# WLF shift factor from free volume

**Conventions.** $T$ is absolute temperature, $T_r$ a reference temperature, $\ln$ the natural and $\log_{10}$ the decadic logarithm. The fractional free volume $f$ is free volume divided by total volume. The shift factor is $a_T=\eta(T)/\eta(T_r)$, with $\eta$ the zero-shear viscosity, so $a_T<1$ means faster flow than at $T_r$.

**Premises.** The melt is in equilibrium at each temperature. Its free volume grows linearly,
$$f(T)=f_r+\alpha_f(T-T_r),\qquad f_r>0,\ \alpha_f>0,$$
where $\alpha_f=df/dT$ has the unit 1/K. All results hold where $f>0$.

## Problem 1. From the Doolittle law to a shift of the time axis

The Doolittle law reads $\eta=A_0\exp(B\,v_o/v_f)$, with occupied volume $v_o$, free volume $v_f$ and constants $A_0$, $B$.

(a) Express $\ln a_T$ through $f$.

(b) A melt is a set of parallel Maxwell modes with temperature-independent moduli $G_i$. Each mode viscosity $\eta_i$ obeys the Doolittle law with the same $B$ and $f$. Show that temperature rescales time in the relaxation modulus.

**Solution.** (a) From $f=v_f/(v_o+v_f)$ follows $v_o/v_f=1/f-1$. Hence
$$\eta=A\,e^{B/f},\qquad A=A_0e^{-B}.$$
The constant $A$ cancels in the ratio:
$$\ln a_T=B\left(\frac1f-\frac1{f_r}\right).$$

(b) Each mode has the relaxation time $\tau_i=\eta_i/G_i$. Since $G_i$ is constant and all $\eta_i$ carry the same factor $e^{B/f}$,
$$\tau_i(T)=a_T\,\tau_i(T_r).$$
The relaxation modulus becomes
$$G(t,T)=\sum_i G_i e^{-t/\tau_i(T)}=\sum_i G_i e^{-(t/a_T)/\tau_i(T_r)}=G(t/a_T,T_r).$$
A change of temperature therefore shifts the curve along $\log_{10}t$ by $\log_{10}a_T$. The total viscosity $\eta=\int_0^\infty G\,dt=\sum_iG_i\tau_i$ scales with the same factor, which agrees with the definition of $a_T$.

## Problem 2. The WLF equation

Insert the linear free volume and identify the two constants.

**Solution.** Write $\Delta=T-T_r$. Then
$$\ln a_T=B\,\frac{f_r-f}{f_r f}=-\frac{B}{f_r}\,\frac{\alpha_f\Delta}{f_r+\alpha_f\Delta}.$$
Divide numerator and denominator of the last fraction by $\alpha_f$, and the whole equation by $\ln10$:
$$\boxed{\log_{10}a_T=-\frac{C_1(T-T_r)}{C_2+T-T_r},\qquad C_1=\frac{B}{f_r\ln10},\qquad C_2=\frac{f_r}{\alpha_f}}$$
$C_1$ is a pure number and $C_2$ a temperature difference.

Two limits give them a meaning:

- For $\Delta\to\infty$ within the model, $\log_{10}a_T\to-C_1$. The viscosity can fall by at most $C_1$ decades below its value at $T_r$.
- For $\Delta\to-C_2$ from above, $f\to0$ and $a_T\to\infty$. The temperature $T_0=T_r-C_2$ is where the extrapolated free volume vanishes.

## Problem 3. Another reference temperature

The constants are known at $T_r$. Find $C_1'$ and $C_2'$ for a reference temperature $T_s>T_0$, and find the combinations that don't depend on this choice.

**Solution.** The free volume at the new reference is $f_s=f_r+\alpha_f(T_s-T_r)$. Problem 2 with $f_s$ in place of $f_r$ gives
$$C_2'=\frac{f_s}{\alpha_f}=C_2+T_s-T_r,\qquad C_1'=\frac{B}{f_s\ln10}=\frac{C_1C_2}{C_2'}.$$
Two combinations are invariant:
$$T_s-C_2'=T_r-C_2=T_0,\qquad C_1'C_2'=C_1C_2=\frac{B}{\alpha_f\ln10}.$$
They suggest a form without a reference temperature. With $f=\alpha_f(T-T_0)$,
$$\ln\eta=\ln A+\frac{k}{T-T_0},\qquad k=\frac{B}{\alpha_f}=C_1C_2\ln10.$$
This is the Vogel form. It carries the same content as the WLF equation, plus the prefactor $A$.

## Problem 4. Apparent activation energy

Define $E_a(T)=R\,d\ln\eta/d(1/T)$, with $R$ the gas constant. For an Arrhenius law with a constant prefactor, this is the constant activation energy. Find $E_a$ for the free-volume law, its value at $T_r$ and its trend with temperature for $T_0>0$.

**Solution.** Since $d(1/T)=-dT/T^2$,
$$E_a=-RT^2\frac{d\ln\eta}{dT}=Rk\,\frac{T^2}{(T-T_0)^2}.$$
At $T=T_r$ the denominator is $C_2^2$, and $k=C_1C_2\ln10$:
$$\boxed{E_a(T_r)=\ln10\,\frac{R\,C_1T_r^2}{C_2}=\frac{R\,B\,\alpha_f\,T_r^2}{f_r^2}}$$
For the trend, write
$$\frac{T}{T-T_0}=1+\frac{T_0}{T-T_0}.$$
This falls as $T$ rises above $T_0>0$. Thus $E_a$ decreases with temperature, towards $Rk$.

An Arrhenius extrapolation from $T_r$ with the fixed value $E_a(T_r)$ therefore underestimates the viscosity at $T>T_r$. The proof is one line:
$$\ln a_T=-\int_{T_r}^{T}\frac{E_a(T')}{RT'^2}\,dT'>-\int_{T_r}^{T}\frac{E_a(T_r)}{RT'^2}\,dT'.$$

## Problem 5. Constants from two shift readings

A model thermoplastic resist stands in for polymethyl methacrylate in thermal nanoimprint. Its data are set by the problem, and the results belong to the model. The reference temperature is $T_r=$ 380 K. Let $L=-\log_{10}a_T$ be the number of decades by which flow is faster than at $T_r$. The readings are $L_1=$ 3.05 at 400 K and $L_2=$ 5.79 at 430 K.

Find $C_1$, $C_2$, $T_0$ and $E_a(T_r)$. Can the readings determine $B$, $f_r$ and $\alpha_f$ separately?

**Solution.** The WLF equation becomes a straight line when $\Delta/L$ is plotted against $\Delta$:
$$\frac{\Delta}{L}=\frac{C_2}{C_1}+\frac{\Delta}{C_1}.$$
With $y_i=\Delta_i/L_i$, two points give
$$C_1=\frac{\Delta_2-\Delta_1}{y_2-y_1},\qquad C_2=C_1y_1-\Delta_1.$$

| Quantity | Value |
|---|---|
| $y_1$ | 6.56 K |
| $y_2$ | 8.64 K |
| $C_1$ | 14.4 |
| $C_2$ | 74.7 K |
| $T_0=T_r-C_2$ | 305 K |
| $E_a(T_r)$ | 535 kJ/mol |

The three free-volume parameters enter through $B/f_r$ and $f_r/\alpha_f$. Multiplying $B$, $f_r$ and $\alpha_f$ by a common factor leaves both ratios, and thus every shift factor, unchanged. The readings can't separate the three.

One more premise is needed. With an assumed $B=$ 1,
$$f_r=\frac{B}{C_1\ln10},\qquad \alpha_f=\frac{f_r}{C_2}$$
give $f_r=$ 0.0301 and $\alpha_f=$ 4.03 × 10⁻⁴ 1/K.

## Problem 6. Resist flow under a stamp

A long, flat stamp protrusion of width $w$ presses on a resist film of thickness $h(t)$ with constant mean pressure $P$. The stamp and substrate are rigid and parallel. The resist is Newtonian and incompressible, sticks to both faces, and flows with negligible inertia in the thin-film limit $h\ll w$. The cavities beside the protrusion stay partly empty, so the excess pressure at its edges is zero. Relate $h$ to the viscosity history.

**Solution.** Let $x$ run across the protrusion from its centre, and let $Q(x)$ be the outward volume flow per unit length. Resist displaced between the centre and $x$ must pass $x$:
$$Q=-x\,\dot h.$$
No slip at both faces gives the parabolic profile $u=-\dfrac{1}{2\eta}\dfrac{dp}{dx}\,z(h-z)$. Integration over the thickness gives
$$Q=-\frac{h^3}{12\eta}\frac{dp}{dx}.$$
Equate the two expressions and integrate with $p(\pm w/2)=0$:
$$p(x)=-\frac{6\eta\dot h}{h^3}\left(\frac{w^2}{4}-x^2\right).$$
Since $\dot h<0$, the pressure is positive. Its mean over the width is
$$P=-\frac{\eta w^2\dot h}{h^3}.$$
Now $-\dot h/h^3=\tfrac12\,d(h^{-2})/dt$. For a film that starts at $h_0$,
$$\frac1{h^2}-\frac1{h_0^2}=\frac{2P}{w^2}\int_0^t\frac{dt'}{\eta(T(t'))}.$$
At constant temperature the time to reach $h_1$ is
$$t_1=\eta(T)\,S,\qquad S=\frac{w^2}{2P}\left(\frac1{h_1^2}-\frac1{h_0^2}\right).$$
The factor $S$ contains geometry and pressure, so at fixed $S$ the imprint time scales with temperature as $a_T$.

## Problem 7. Choosing the imprint temperature

The resist of Problem 5 has an assumed viscosity $\eta(T_r)=$ 10¹² Pa s. The stamp has $w=$ 10 µm and $P=$ 5 MPa. The film must go from $h_0=$ 200 nm to a residual thickness $h_1=$ 50 nm. The WLF constants are taken to hold over the whole temperature range used.

(a) How long does this take at 450 K? What would a constant $E_a(T_r)$ predict?

(b) Which temperature $T_*$ gives a time $t_*=$ 60 s?

(c) A second run lasts equally long but is 5 K colder than $T_*$. What thickness remains?

**Solution.** (a) The WLF equation gives $\log_{10}a_T=$ −6.99, hence $\eta=$ 1.03 × 10⁵ Pa s. With $S=$ 0.00375 1/Pa the imprint time is **388 s**.

The Arrhenius extrapolation replaces $a_T$ by
$$\exp\left[\frac{E_a(T_r)}{R}\left(\frac1T-\frac1{T_r}\right)\right]$$
and predicts 0.0140 s. The WLF time is longer by a factor of 2.78 × 10⁴. The direction agrees with Problem 4: the apparent activation energy has dropped from 535 kJ/mol at $T_r$ to 200 kJ/mol at 450 K.

(b) The required number of decades is
$$L_*=\log_{10}\frac{\eta(T_r)S}{t_*}.$$
Solve $L_*=C_1\Delta/(C_2+\Delta)$ for $\Delta$:
$$T_*=T_r+\frac{C_2L_*}{C_1-L_*},\qquad 0<L_*<C_1.$$
Here $L_*=$ 7.80, which satisfies the condition. The result is **$T_*=$ 467.7 K**.

How hot must the resist be for a given imprint time, and how far does the Arrhenius extrapolation miss it? The plot shows the time to thin the film from 200 nm to 50 nm against temperature for both laws, with $w=$ 10 µm, $P=$ 5 MPa and $\eta(T_r)=$ 10¹² Pa s held fixed. The curves separate steadily above $T_r$: the Arrhenius curve reaches $t_*$ already at 425 K, the WLF curve only at $T_*$.

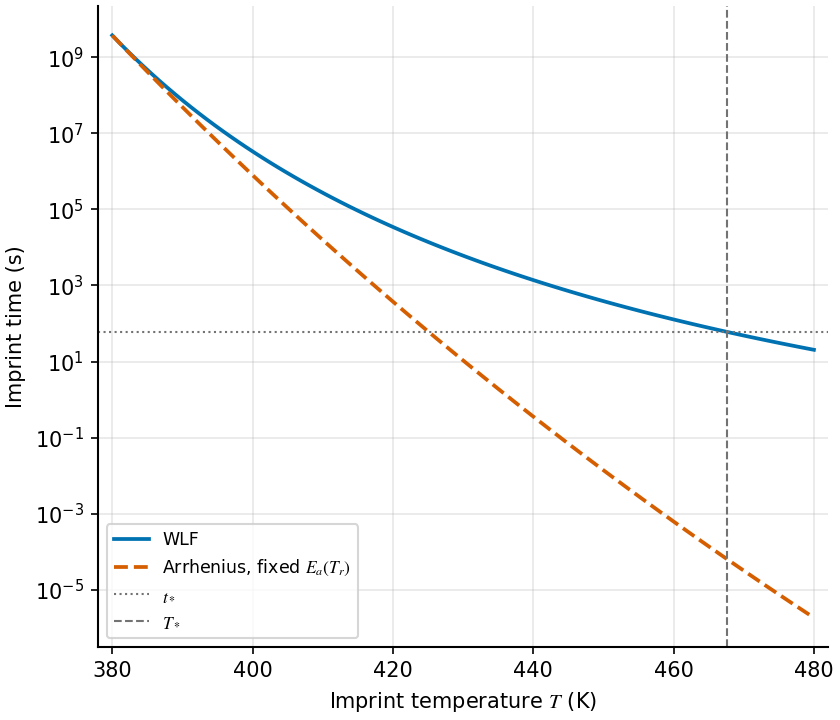

(c) Let $T_c$ be the colder temperature. The Vogel form gives the viscosity ratio
$$r=\frac{\eta(T_c)}{\eta(T_*)}=\exp\left(\frac{k}{T_c-T_0}-\frac{k}{T_*-T_0}\right),$$
which is 1.63. For equal duration, the growth of $1/h^2$ is smaller by this factor:
$$\frac1{h_c^2}=\frac1{h_0^2}+\frac1r\left(\frac1{h_1^2}-\frac1{h_0^2}\right).$$
The remaining thickness is **62.5 nm** instead of 50 nm.

## Problem 8. Cooling under load

After the hold at $T_*$, the resist cools at the constant rate $q=$ 1 K/s to $T_r$ with $P$ still applied. The load is then removed. The film temperature is uniform, and thermal contraction is left out of the model.

(a) To how many seconds at $T_*$ is the cooling equivalent?

(b) What thickness results, and which shorter hold restores the target $h_1$?

**Solution.** (a) Problem 6 shows that thinning depends on $\int dt/\eta$. The equivalent time at $T_*$ is therefore
$$t_{eq}=\int\frac{\eta(T_*)}{\eta(T)}\,dt=\frac1q\int_{T_r}^{T_*}\exp\left(\frac{k}{T_*-T_0}-\frac{k}{T-T_0}\right)dT.$$
Put $u=T-T_0$, so that $u$ runs from $C_2$ to $u_*=T_*-T_0$. With the exponential integral $E_1(x)=\int_x^\infty e^{-s}\,ds/s$, an antiderivative of $e^{-k/u}$ is
$$F(u)=u\,e^{-k/u}-k\,E_1(k/u).$$
Indeed, the first term has the derivative $e^{-k/u}(1+k/u)$, and the second contributes $-(k/u)e^{-k/u}$. Thus
$$t_{eq}=\frac{e^{k/u_*}}{q}\left[F(u_*)-F(C_2)\right],$$
which is **9.45 s**.

The activation energy supplies a bound. The function $-k/u$ is concave, so it lies below its tangent at $u_*$. Integrating the exponential of that tangent down to $u=-\infty$ gives
$$t_{eq}<\frac{u_*^2}{kq}=\frac{RT_*^2}{q\,E_a(T_*)},$$
here 10.6 s.

(b) The full hold followed by cooling gives
$$\frac1{h_e^2}=\frac1{h_1^2}+\frac{t_{eq}}{t_*}\left(\frac1{h_1^2}-\frac1{h_0^2}\right),$$
so $h_e=$ 46.7 nm, below the target of 50 nm.

To end at $h_1$, hold and cooling together must supply the equivalent time $t_*$. The hold at $T_*$ is then $t_*-t_{eq}$, or **50.6 s**.